PROBLEM

A CO molecule stands upright on a flat Cu(100) surface. A metal tip ending in an atomic protrusion is scanned above it at constant height. Light of angular frequency ωL falls on the junction, and Raman light of frequency ωS is collected.

(a) Show that the Raman signal is enhanced by |g(ωL)|² |g(ωS)|², where g is the local field divided by the incident field.
(b) Find how the gap field depends on the lateral distance ρ from the tip axis when the gap is small compared with the apex radius.
(c) Deduce the full width at half maximum (FWHM) of the Raman image, and compare it with that of a process proportional to |g|².
(d) Solve a hyperboloidal tip without the small-gap condition.
(e) Evaluate the widths for an apex radius of 0.3 nm.

PREMISES AND CONVENTIONS

Fields are the real parts of complex amplitudes times exp(−iωt). SI units are used.

P1. Tip and crystal are bounded, linear, non-magnetic bodies in vacuum, with a symmetric permittivity tensor ε. Light enters and leaves through the same distant port: one direction and one linear polarisation, with real unit vector e perpendicular to the line of sight.

P2. The molecule is a point scatterer at the sample surface. Its Raman dipole at ωS is p = αE, where E is the local field at ωL and α is its Raman polarisability tensor. The signal is taken to first order in α, and α is the same at every tip position and in the free reference molecule.

P3. Near the gap the sample surface is the plane z = 0. The gap region is much smaller than the wavelength, and both metals are treated as equipotentials there. The local electric field is then minus the gradient of a potential φ that obeys Laplace's equation, and at z = 0 it points along z.

P4. The potential difference across the gap is U(ω) = Λ(ω) E_inc(ω), where E_inc is the incident amplitude. The complex length Λ does not change while the tip is scanned at constant height.

The apex radius of curvature is R, the smallest gap is d, and ρ is the lateral distance between molecule and tip axis.

SOLUTION (a): TWO FIELD FACTORS FROM RECIPROCITY

Step 1. Reciprocity. Let current densities J₁ and J₂ of the same frequency ω produce the fields E₁, H₁ and E₂, H₂ in the same surroundings. Maxwell's equations read

∇×E = iωμ₀H,  ∇×H = J − iωεE.

With ∇·(A×B) = B·(∇×A) − A·(∇×B) they give

∇·(E₁×H₂) = iωμ₀ H₁·H₂ − E₁·J₂ + iω E₁·εE₂,
∇·(E₂×H₁) = iωμ₀ H₁·H₂ − E₂·J₁ + iω E₂·εE₁.

Since ε is symmetric, E₁·εE₂ = E₂·εE₁. Subtraction leaves

∇·(E₁×H₂ − E₂×H₁) = J₁·E₂ − J₂·E₁.

Integrate over a large sphere. On its surface both fields are outgoing and transverse, and H is proportional to n×E with the outward normal n. The leading parts of the two cross products are then both proportional to n(E₁·E₂) and cancel, so the surface integral tends to zero. Point dipoles have J = −iωp δ(r − r₀), hence

p₁·E₂(r₁) = p₂·E₁(r₂).  (1)

Step 2. Excitation. The incident field at the molecule would be E_L without tip and crystal. With them the local field is normal to the surface and has the component g(ωL)E_L. The z component of the Raman dipole is

p_z = α_zz g(ωL) E_L.  (2)

Step 3. Emission. Put a test dipole qe at the detector, at distance r, oscillating at ωS. Without tip and crystal its field at the molecule has amplitude Gq along e, with

G = k² exp(ikr)/(4πε₀r),  k = ωS/c.

This is the far field of a dipole perpendicular to the line of sight. With tip and crystal present, the field at the molecule is normal to the surface and has the component g(ωS)Gq. Let S be the component along e of the Raman field at the detector. Equation (1), applied to the Raman dipole and the test dipole, gives

qS = p_z g(ωS) G q,

S = G g(ωS) g(ωL) α_zz E_L.  (3)

Other components of p do not contribute, because the test field at the molecule has no tangential part.

Step 4. Ratio. As reference take the free molecule with its axis along e. Its Raman field at the detector is S₀ = Gα_zz E_L. The intensity enhancement is therefore

M = |S/S₀|² = |g(ωL)|² |g(ωS)|².  (4)

If g(ωS) = g(ωL), this becomes |g|⁴. Otherwise M differs from |g(ωL)|⁴ by the factor |g(ωS)/g(ωL)|².

Check with two dipoles. Replace the metal by one body of polarisability β, coupled to the molecule by a field κ per unit dipole. All dipoles lie along the incident field, and their separation is much smaller than the wavelength. For a molecular polarisability x and unit incident field,

p_t = β(1 + κp_m),  p_m = x(1 + κp_t).

Solving the pair gives the total dipole

p_t + p_m = (β + x + 2βκx)/(1 − βκ²x).

A slow vibration modulates x, so for vanishing frequency shift the Raman dipole is proportional to the derivative with respect to x. At x = 0 this derivative is

1 + 2βκ + β²κ² = (1 + βκ)².

The local field factor at the molecule is g = 1 + βκ. The scattered amplitude thus carries g² and the intensity |g|⁴, in agreement with (4).

SOLUTION (b): FIELD IN A SMALL GAP

Step 5. Shape. Let the tip surface be the paraboloid z = h(ρ), with

h(ρ) = d + ρ²/(2R).  (5)

Its curvature at the apex is h″(0) = 1/R, as required.

Step 6. Potential. Set φ = 0 on the sample and φ = U on the tip. Laplace's equation makes ∂²φ/∂z² vanish at z = 0, because φ is constant there. Repeated use of the equation removes all even powers of z, so that

φ = Az − (z³/6)∇²A + …,  (6)

where A depends on ρ and ∇² acts on the lateral coordinates. Over lateral distances of order √(Rd), each ∇² contributes a factor of order 1/(Rd), while z² is at most of order d². Successive terms therefore fall by a factor of order d/R.

Step 7. Boundary condition on the tip. Setting φ = U at z = h gives

A = U/h + (h²/6)∇²A + ….

Insert the leading solution A = U/h in the small term:

A = (U/h)[1 + (h³/6)∇²(1/h)]
  = (U/h)[1 + h′²/3 − h∇²h/6].

For the paraboloid h′ = ρ/R and ∇²h = 2/R, hence

A = (U/h)[1 − d/(3R) + ρ²/(6R²)].  (7)

Both corrections are of order d/R when ρ² is of order Rd. To leading order in d/R the field at the molecule is E_z = −A = −U/h, so

|g(ω)| = |Λ(ω)|/(d + ρ²/(2R)).  (8)

The frequency enters through Λ and the position through h. The lateral profile is therefore the same at ωL and at ωS, even if g(ωL) and g(ωS) differ in size.

SOLUTION (c): WIDTH OF THE RAMAN IMAGE

Step 8. Profile. Put s = ρ²/(2Rd). Equations (4) and (8) give

M(ρ)/M(0) = [d/h(ρ)]⁴ = (1 + s)⁻⁴.  (9)

This falls steadily with ρ, so there is one half-maximum radius. The condition (1 + s)⁴ = 2 gives s = 2^(1/4) − 1, and hence

ρ_half = √(2(2^(1/4) − 1)Rd).

The full width is twice this radius:

W₄ = 2√(2(2^(1/4) − 1)Rd) = 1.23 √(Rd).  (10)

Step 9. Comparison. The absorption rate of a weak transition dipole along z at the same point is proportional to |E_z|², and so to |g|². Its profile is (1 + s)⁻². The half-maximum condition is now s = √2 − 1, and

W₂ = 2√(2(√2 − 1)Rd) = 1.82 √(Rd).  (11)

Because √2 − 1 = (2^(1/4) − 1)(2^(1/4) + 1), the ratio is

W₄/W₂ = 1/√(1 + 2^(1/4)) = 0.676.

The Raman image is narrower because the same field profile enters twice, once in excitation and once in emission.

Step 10. First correction. Dividing (7) by its value at ρ = 0 and keeping first order in d/R gives the field ratio

(1 + sd/(3R))/(1 + s).

Its fourth power equals 1/2 when

1 + s = 2^(1/4)[1 + sd/(3R)].

To first order this raises s by the factor 1 + 2^(1/4)d/(3R). The width varies as √s, so

W₄ is multiplied by 1 + 2^(1/4)d/(6R) = 1 + 0.198 d/R.

Equation (10) is thus the leading term for d ≪ R.

SOLUTION (d): A HYPERBOLOID WITH ANY RATIO d/R

Step 11. A harmonic potential. Let f be a length greater than d, and define

r₊ = √(ρ² + (z + f)²),  r₋ = √(ρ² + (z − f)²),

Φ = ½ ln(r₊ + z + f) − ½ ln(r₋ − z + f).  (12)

To see that Φ obeys Laplace's equation, consider ln(r + z) with r = √(ρ² + z²). Its z derivative is 1/r, so its second z derivative is −z/r³. Its ρ derivative is (1 − z/r)/ρ, so the radial part of the Laplacian is

(1/ρ) ∂(1 − z/r)/∂ρ = z/r³.

The sum is zero. Each logarithm in (12) is a shifted or reflected copy of this function. Their singular lines lie on the axis at z ≤ −f and z ≥ f, outside the gap.

Step 12. Equipotentials. Define ξ = (r₊ + r₋)/(2f) and η = (r₊ − r₋)/(2f). Since r₊² − r₋² = 4fz, it follows that z = fξη. The arguments of the logarithms factorise:

r₊ + z + f = f(1 + ξ)(1 + η),
r₋ − z + f = f(1 + ξ)(1 − η).

Therefore Φ = ½ ln[(1 + η)/(1 − η)] = artanh η. It vanishes on the plane z = 0, where η = 0, and it is constant on each surface of constant η.

Step 13. Tip surface. Choose η = d/f for the tip. A constant difference 2d between the distances to the two foci defines a hyperboloid:

z = d√(1 + ρ²/(f² − d²)).

Its apex is at z = d, with curvature d/(f² − d²). Setting this equal to 1/R gives

f² = d(R + d).  (13)

The bounded potential with the values 0 on the sample and U on the tip is φ = UΦ/artanh(d/f).

Step 14. Field at the molecule. Differentiating (12) gives

∂Φ/∂z = ½(1/r₊ + 1/r₋).

At z = 0 this equals 1/√(ρ² + f²). With (13),

|g(ρ)|/|g(0)| = [1 + ρ²/(d(R + d))]^(−1/2).  (14)

No condition on d/R has been used.

Step 15. Widths. The fourth power of (14) equals 1/2 when 1 + ρ²/(d(R + d)) = √2. Its square equals 1/2 when ρ² = d(R + d). Hence

W₄(hyp) = 2√((√2 − 1)d(R + d)) = 1.29 √(d(R + d)),  (15)
W₂(hyp) = 2√(d(R + d)).  (16)

Step 16. Test of the local gap rule. On the same hyperboloid f² − d² = Rd, so the local gap is h = d√(1 + ρ²/(Rd)). The rule |g| ∝ 1/h would give the Raman width 2√((√2 − 1)Rd). The width (15) is larger than this by the factor √(1 + d/R), which tends to 1 for d ≪ R.

The numerical factor in (15) also differs from that in (10). At ρ of order √(Rd) a hyperboloid and a paraboloid with equal R and d have different gaps, so the width depends on the tip shape as well as on the apex curvature.

SOLUTION (e): CO ON Cu(100) UNDER AN ATOMIC PROTRUSION

Data. The apex radius is R = 0.3 nm. The gap between the equipotential surfaces is assumed to be d = 0.2 nm. The field factors at the tip axis are assumed to be |g(ωL)| = 30 and |g(ωS)| = 25. The numbers below belong to this model junction.

Enhancement on the axis. Equation (4) gives

M(0) = 30² × 25² = 5.62 × 10⁵.

Using |g(ωL)|⁴ instead would give 8.10 × 10⁵.

Small-gap widths. The length scale is √(Rd) = 0.245 nm. Equations (10) and (11) give

W₄ = 0.301 nm,  W₂ = 0.446 nm.

Here d/R = 0.667, so the condition d ≪ R is not met and these two values are extrapolations of the small-gap law.

Widths without the small-gap condition. For a hyperboloidal protrusion with the same R and d, √(d(R + d)) = 0.316 nm. Equations (15) and (16) give

W₄(hyp) = 0.407 nm,  W₂(hyp) = 0.632 nm.

The gap d is varied in the plot at a fixed apex radius R = 0.3 nm, and the widths of the Raman image and of a |g|² process are drawn for the small-gap law and for the hyperboloid. The hyperboloid widths lie above the small-gap ones, and the difference grows with d. For either tip model the Raman image is narrower than the |g|² image at every gap shown.

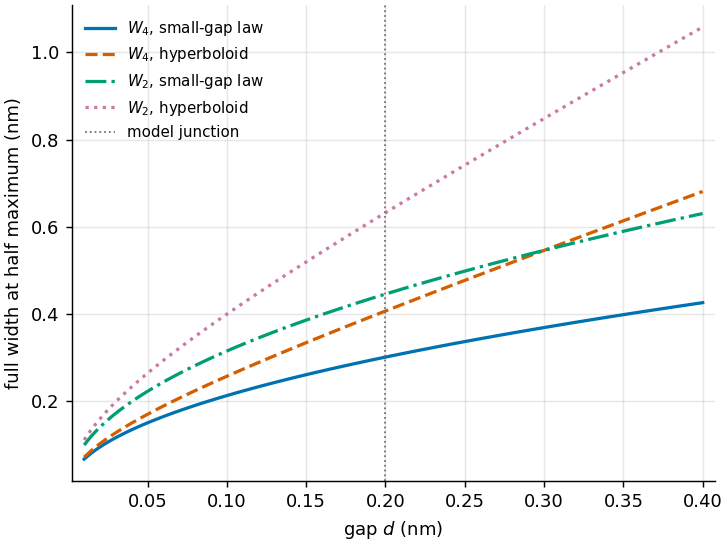

Final answer. The small-gap law is W₄ = 2√(2(2^(1/4) − 1)Rd) = 1.23 √(Rd), against 1.82 √(Rd) for a |g|² process. For the model CO junction, whose gap is comparable with its apex radius, the hyperboloid solution gives a Raman FWHM of 0.407 nm.